# Margin comments on the ligand-field term of a d⁹ ion and its Jahn–Teller distortion

Ligand field molecular mechanics (LFMM) adds the energies of the occupied d orbitals to the classical bond terms of a force field. The angular overlap model (AOM) supplies these energies from one σ parameter $e_\sigma$ and one π parameter $e_\pi$ per ligand, the latter equal for the two π directions. Energies count from the common level of the five d orbitals without ligand field, and a positive parameter raises a d orbital. Each comment opens with the line it annotates, turns the gap into a problem, and solves it.

## Comment 1

> A ligand on the $z$ axis shifts $d_{z^2}$ by $e_\sigma$ and $d_{xz}$, $d_{yz}$ by $e_\pi$. Other positions follow by rotation.

**Problem 1.** A ligand lies in the direction of the unit vector $n$. Find the overlap of any real d orbital with the orbital that points at the ligand, and with the two that have π symmetry about the bond, without writing a rotation matrix.

**Solution.** Write the angular part of a real d orbital as a quadratic form,

$$d_A(\hat r)=\sqrt{\tfrac{5}{4\pi}}\;\hat r^{T}A\,\hat r ,\qquad A=A^T,\quad \mathrm{Tr}\,A=0 .$$

In terms of the components $x,y,z$ of $\hat r$, the five forms $\hat r^TA\hat r$ are

$$\tfrac12(3z^2-1),\quad \tfrac{\sqrt3}{2}(x^2-y^2),\quad \sqrt3\,xy,\quad \sqrt3\,xz,\quad \sqrt3\,yz .$$

The scalar product needs the average of four components of $\hat r$ over the sphere. Isotropy fixes its form, and setting $i=j$, $k=l$ and summing fixes the factor, because $9+3+3=15$:

$$\langle \hat r_i\hat r_j\hat r_k\hat r_l\rangle=\tfrac1{15}(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}) .$$

For traceless forms the first term drops out, so that

$$\langle d_A|d_B\rangle=5\cdot\tfrac{2}{15}\,\mathrm{Tr}(AB)=\tfrac23\,\mathrm{Tr}(AB).$$

The orbital that points at the ligand has $A_\sigma=\tfrac12(3nn^T-1)$. A π orbital in the plane of $n$ and a unit vector $t\perp n$ has $A_\pi=\tfrac{\sqrt3}{2}(nt^T+tn^T)$. Insertion gives

$$s_A\equiv\langle d_A|\sigma\rangle=n^TA\,n,\qquad \langle d_A|\pi_t\rangle=\tfrac{2}{\sqrt3}\,n^TA\,t .$$

The σ factor is thus the quadratic form of the orbital, read off at the position of the ligand. For $d_{xy}$ and a ligand along $(1,1,1)$ it is $\sqrt3\cdot\tfrac13=1/\sqrt3$.

## Comment 2

> The trace of the ligand-field matrix is $N(e_\sigma+2e_\pi)$.

**Problem 2.** Prove this for $N$ equal ligands in any directions. Then remove the tangent vectors $t$ from the matrix.

**Solution.** One ligand contributes the operator

$$V_L=e_\sigma|\sigma\rangle\langle\sigma|+e_\pi\big(|\pi_1\rangle\langle\pi_1|+|\pi_2\rangle\langle\pi_2|\big).$$

Each of the three projectors belongs to a normalised d orbital and has trace 1. Hence $\mathrm{Tr}\,V_L=e_\sigma+2e_\pi$ whatever the direction, and traces add over ligands. For unequal ligands the trace is $\sum_L(e_{\sigma,L}+2e_{\pi,L})$.

For the second part, use $t_1t_1^T+t_2t_2^T=1-nn^T$. The π term between orbitals $i$ and $j$ becomes

$$\tfrac43e_\pi\,n^TA_i(1-nn^T)A_jn=\tfrac43e_\pi\big[(A_in)\cdot(A_jn)-s_is_j\big].$$

The complete matrix is therefore

$$V_{ij}=\sum_L\Big[\big(e_\sigma-\tfrac43e_\pi\big)s_is_j+\tfrac43e_\pi\,(A_in)\cdot(A_jn)\Big].$$

The combination $e_\sigma-\tfrac43e_\pi$ is one third of $3e_\sigma-4e_\pi$, and it has appeared before any geometry was chosen.

## Comment 3

> $\Delta_o=3e_\sigma-4e_\pi$ and $\Delta_t=\tfrac49\Delta_o$.

**Problem 3.** Derive both splittings together and show where the factor $\tfrac49$ comes from. The parameters $e_\sigma$ and $e_\pi$ are the same in both geometries.

**Solution.** For the regular octahedron and the regular tetrahedron, $\sum_L nn^T=\tfrac N3\,1$. The last term of the matrix then becomes

$$\tfrac43e_\pi\cdot\tfrac N3\,\mathrm{Tr}(A_iA_j)=\tfrac43e_\pi\cdot\tfrac N3\cdot\tfrac32\,\delta_{ij}=\tfrac{2N}{3}e_\pi\,\delta_{ij}.$$

It shifts all five orbitals alike. The splitting comes from $S_{ij}=\sum_Ls_is_j$.

*Octahedron.* The forms $xy$, $xz$, $yz$ vanish at every ligand, so the $t_{2g}$ entries of $S$ are zero. For $d_{z^2}$ the factor is 1 at two ligands and $-\tfrac12$ at four, so $S=2+4\cdot\tfrac14=3$. For $d_{x^2-y^2}$ it is $\pm\tfrac{\sqrt3}{2}$ at four ligands, so $S=3$. The cross term cancels between the $x$ and $y$ axes. With $N=6$,

$$E(e_g)=4e_\pi+3\big(e_\sigma-\tfrac43e_\pi\big)=3e_\sigma,\qquad E(t_{2g})=4e_\pi ,$$

and $\Delta_o=E(e_g)-E(t_{2g})=3e_\sigma-4e_\pi$.

*Tetrahedron.* Put the ligands along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Now $x^2=y^2=z^2=\tfrac13$, so $d_{z^2}$ and $d_{x^2-y^2}$ have $s=0$. Each of the other three has $s=\pm1/\sqrt3$ at four ligands, which gives $S=\tfrac43$. Their cross terms are proportional to $\sum yz$, $\sum xz$ and $\sum xy$, which vanish. With $N=4$,

$$E(e)=\tfrac83e_\pi,\qquad E(t_2)=\tfrac43e_\sigma+\tfrac89e_\pi ,$$

and $\Delta_t=E(t_2)-E(e)=\tfrac43\big(e_\sigma-\tfrac43e_\pi\big)=\tfrac49\Delta_o$.

The factor $\tfrac49$ is the ratio of the two values of $S$, $\tfrac43$ to 3. The two splittings are defined with opposite order of the sets: the triply degenerate set is the upper one in the tetrahedron when $\Delta_t>0$.

## Comment 4

> In a tetragonal octahedron the upper levels are $3e_{eq}$ and $e_{eq}+2e_{ax}$.

**Problem 4.** Four ligands in the $xy$ plane have the σ parameter $e_{eq}$, two on the $z$ axis have $e_{ax}$. Find all five levels, and show that no π parameter enters the upper two.

**Solution.** Weight each ligand's squared factor with its own parameter:

$$E(x^2-y^2)=4\cdot\tfrac34\,e_{eq}=3e_{eq},\qquad E(z^2)=4\cdot\tfrac14\,e_{eq}+2e_{ax}=e_{eq}+2e_{ax}.$$

The cross term still cancels, because the $x$ and $y$ axes carry equal ligands. The π factor of these two orbitals is proportional to $n^TAt$ with diagonal $A$. For $n$ along one axis and $t$ along another it is zero.

For the other three orbitals the σ factors vanish. The orbital $d_{xy}$ meets the four ligands in its plane, each with one π orbital of factor $\pm1$, and $d_{xz}$ and $d_{yz}$ each meet two equatorial and two axial ligands:

$$E(xy)=4e_{\pi,eq},\qquad E(xz)=E(yz)=2e_{\pi,eq}+2e_{\pi,ax}.$$

The sum of all five levels is $4(e_{eq}+2e_{\pi,eq})+2(e_{ax}+2e_{\pi,ax})$, as the trace rule demands. The upper pair is split by

$$E(x^2-y^2)-E(z^2)=2(e_{eq}-e_{ax}).$$

## Comment 5

> The energy consists of harmonic bonds with constant $k$ and the ligand-field energy of nine d electrons.

**Problem 5.** The d electrons themselves push on every bond. Find the bond potential to which $k$ and the reference length $r_0$ belong.

**Solution.** The premises are these. The six ligands stay on the axes. The classical terms are a sum of bond functions $u(r_i)$. Spin–orbit coupling is left out. The hole lies in the $e_g$ pair. The nine electrons form a single $^2D$ term, so their mutual repulsion is the same for every hole orbital and drops out.

Nine electrons fill all orbitals twice except for one hole in a normalised orbital $h$. Their energy is twice the trace minus the energy of $h$. Let $p_i=s_i(h)^2$ be the squared σ factor of $h$ at ligand $i$. Then

$$E=\sum_{i=1}^6\big[u(r_i)+2e_\sigma(r_i)+4e_\pi(r_i)-p_i\,e_\sigma(r_i)\big].$$

From Comment 3, $\sum_ip_i=3$ for every $h$ in the $e_g$ pair, so the mean of $p_i$ is $\tfrac12$. Split off this mean:

$$E=\sum_iU(r_i)-\sum_i\big(p_i-\tfrac12\big)e_\sigma(r_i),\qquad U=u+\tfrac32e_\sigma+4e_\pi .$$

The function $U$ is the same for all bonds. Its minimum defines $r_0$, and its curvature there defines $k$. Neither belongs to $u$ alone.

If the ligand-field energy is counted from the mean d level instead, $\tfrac95(e_\sigma+2e_\pi)$ per bond is subtracted from the d term. The same total energy then requires $u$ to be larger by this amount, and $U$, $r_0$ and $k$ stay as they are.

## Comment 6

> The octahedron distorts by $-d$ in the equatorial and $+2d$ in the axial bonds, with $d=b/(4k)$ and $E_{JT}=3b^2/(8k)$.

**Problem 6.** Let $e_\sigma=e_0-b\,\delta$ with $b>0$ and $\delta=r-r_0$, and $U=\tfrac12k\delta^2$ up to a constant. Derive the pattern $(-d,+2d)$ by letting all six bonds move independently. Is it the one minimum?

**Solution.** The constant $e_0$ cancels because $\sum_i(p_i-\tfrac12)=0$. What remains is one independent parabola per bond,

$$E=\sum_i\Big[\tfrac12k\delta_i^2+b\big(p_i-\tfrac12\big)\delta_i\Big].$$

Its minimum for a given hole orbital is

$$\delta_i=-\frac bk\big(p_i-\tfrac12\big),\qquad E_{\min}=-\frac{b^2}{2k}\sum_i\big(p_i-\tfrac12\big)^2 .$$

For a hole in $d_{x^2-y^2}$, $p=\tfrac34$ at the equatorial ligands and $p=0$ at the axial ones. This yields

$$\delta_{eq}=-\frac{b}{4k}=-d,\qquad \delta_{ax}=+\frac{b}{2k}=+2d,$$

$$E_{JT}=-E_{\min}=\frac{b^2}{2k}\Big(4\cdot\tfrac1{16}+2\cdot\tfrac14\Big)=\frac{3b^2}{8k}.$$

The ratio of $-1$ to $2$, and with it the zero sum of the six displacements, is a result of the minimisation.

The same energy along the tetragonal path is $E(d)=6kd^2-3bd$. At the minimum the bonds cost $6kd^2=E_{JT}$, and the hole gains $3bd=2E_{JT}$.

The minimum is not the one minimum. Take $h=\cos\beta\,d_{x^2-y^2}+\sin\beta\,d_{z^2}$. The squared factors on the three axes are

$$p_x=\cos^2\!\big(\beta+\tfrac\pi6\big),\qquad p_y=\cos^2\!\big(\beta-\tfrac\pi6\big),\qquad p_z=\sin^2\beta .$$

Hence $p-\tfrac12=\tfrac12\cos\varphi$ with $\varphi=2\beta+\tfrac\pi3$, $2\beta-\tfrac\pi3$ and $2\beta+\pi$. These angles are spaced by $2\pi/3$, so their squared cosines add up to $\tfrac32$. With two ligands per axis, $\sum_i(p_i-\tfrac12)^2=2\cdot\tfrac14\cdot\tfrac32=\tfrac34$ for every $\beta$.

The energy $-E_{JT}$ is therefore reached on a closed trough. At $\beta=0$ the octahedron is elongated along $z$, and at $\beta=\pi/2$ it is compressed along $z$ by the same pattern with reversed sign.

## Comment 7

> The octahedron elongates.

**Problem 7.** The linear model gives elongation and compression the same energy. Add a cubic term $-\tfrac16g\delta^3$ to $U$ and a curvature $+\tfrac12c\,\delta^2$ to $e_\sigma$. Find, to first order in $g$ and $c$, which shape is lower.

**Solution.** To first order the energy for each $\beta$ changes by the added terms, taken at the old minimum. There $p_i-\tfrac12=-k\delta_i/b$, so both terms contain the same sum:

$$\delta E=-\frac g6\sum_i\delta_i^3-\frac c2\sum_i\big(p_i-\tfrac12\big)\delta_i^2=\Big(\frac{kc}{2b}-\frac g6\Big)\sum_i\delta_i^3 .$$

With $\delta_i=-\frac{b}{2k}\cos\varphi_i$, the sum of $\cos^3\varphi$ over the three axes is $\tfrac34\cos3\varphi=-\tfrac34\cos6\beta$. Two ligands per axis give

$$\sum_i\delta_i^3=\frac{3b^3}{16k^3}\cos6\beta .$$

At $\beta=0$ this is $12d^3$, which agrees with $4(-d)^3+2(2d)^3$. The result is

$$\delta E=W\cos6\beta,\qquad W=\frac{b^2}{32k^2}\Big(3c-\frac{gb}{k}\Big).$$

Elongation lies lower when $gb>3ck$. A bond potential that softens on stretching ($g>0$) favours elongation, and an upward curvature of $e_\sigma(r)$ ($c>0$) favours compression. For $W<0$ the trough has three equal minima at $\beta=0,\ \pi/3,\ 2\pi/3$, one elongated along each axis. The path between two of them crosses a compressed shape, at a barrier of $2|W|$.

## Comment 8

> Cu(II) on an octahedral site is a Jahn–Teller ion.

**Problem 8.** Consider a model memory oxide with a Cu(II) defect on an octahedral site, bound to six oxide ions. The assumed parameters are $e_0=$ 0.65 eV, $e_\pi=$ 0.15 eV, $r_0=$ 2.1 Å, $b=$ 1.5 eV/Å, $k=$ 5 eV/Å², $g=$ 15 eV/Å³ and $c=$ 1 eV/Å². Let $e_\pi$ not depend on distance, and let the rest of the oxide act through $U$ alone. Find the shape, the stabilisation and the d levels, and decide between elongation and compression.

**Solution.** *Before distortion.* The splitting is $\Delta_o=3e_0-4e_\pi=$ 1.35 eV. A tetrahedral site with the same two parameters would have $\Delta_t=$ 0.600 eV.

*Shape in the linear model.* The unit of distortion is $d=b/(4k)=$ 0.0750 Å. The elongated octahedron has

| Bonds | Change (Å) | Length (Å) | $e_\sigma$ (eV) |
|---|---|---|---|
| four equatorial | −0.0750 | 2.02 | 0.762 |
| two axial | 0.150 | 2.25 | 0.425 |

*Stabilisation.* $E_{JT}=3b^2/(8k)=$ 0.169 eV. The ligand-field gain of the hole is 0.338 eV, and half of it is spent on straining the bonds.

*Levels.* From Comment 4,

| Orbital | Formula | Energy (eV) |
|---|---|---|
| $x^2-y^2$ (hole) | $3e_{eq}$ | 2.29 |
| $z^2$ | $e_{eq}+2e_{ax}$ | 1.61 |
| $xy$, $xz$, $yz$ | $4e_\pi$ | 0.600 |

The hole sits in the highest level, as Comment 5 assumed. Moving it to $d_{z^2}$ at fixed nuclei costs

$$2(e_{eq}-e_{ax})=6bd=\frac{3b^2}{2k}=4E_{JT},$$

which is 0.675 eV here. In the linear model this one transition energy thus fixes $E_{JT}$ without separate knowledge of $b$ and $k$.

How does the energy for each hole orbital change when the equatorial bonds change by $-q$ and the axial ones by $+2q$? The plot shows both energies in the linear model, with $b=$ 1.5 eV/Å and $k=$ 5 eV/Å² held fixed. The curves cross at the regular octahedron and have equally deep minima at $q=\pm d$, and above the elongated minimum the other curve lies higher by the transition energy $4E_{JT}$.

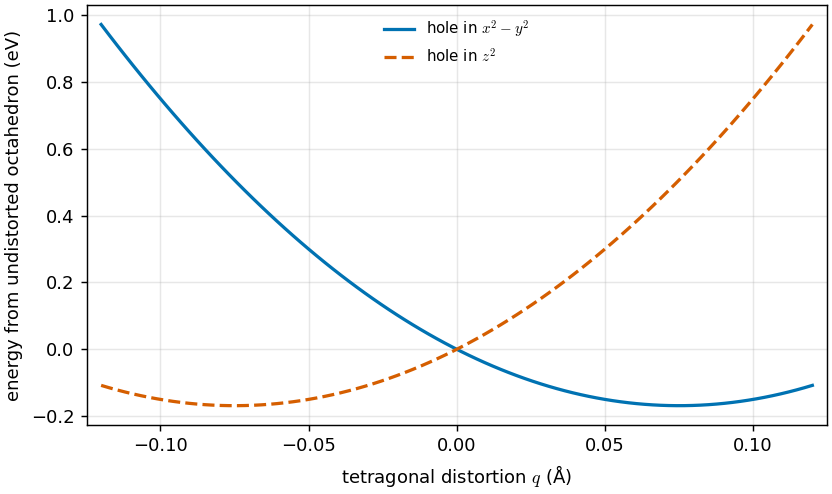

*Elongation or compression.* With the assumed $g$ and $c$, $gb>3ck$ holds, so the elongated shape is lower. The first-order barrier between two elongated shapes is $2|W|=$ 8.44 meV. Minimising each bond energy with the cubic term and the curvature kept in full puts the elongated shape 9.88 meV below the compressed one, which confirms the sign.

The Cu(II) defect of this model therefore has four short and two long bonds, with three equivalent choices of the long axis.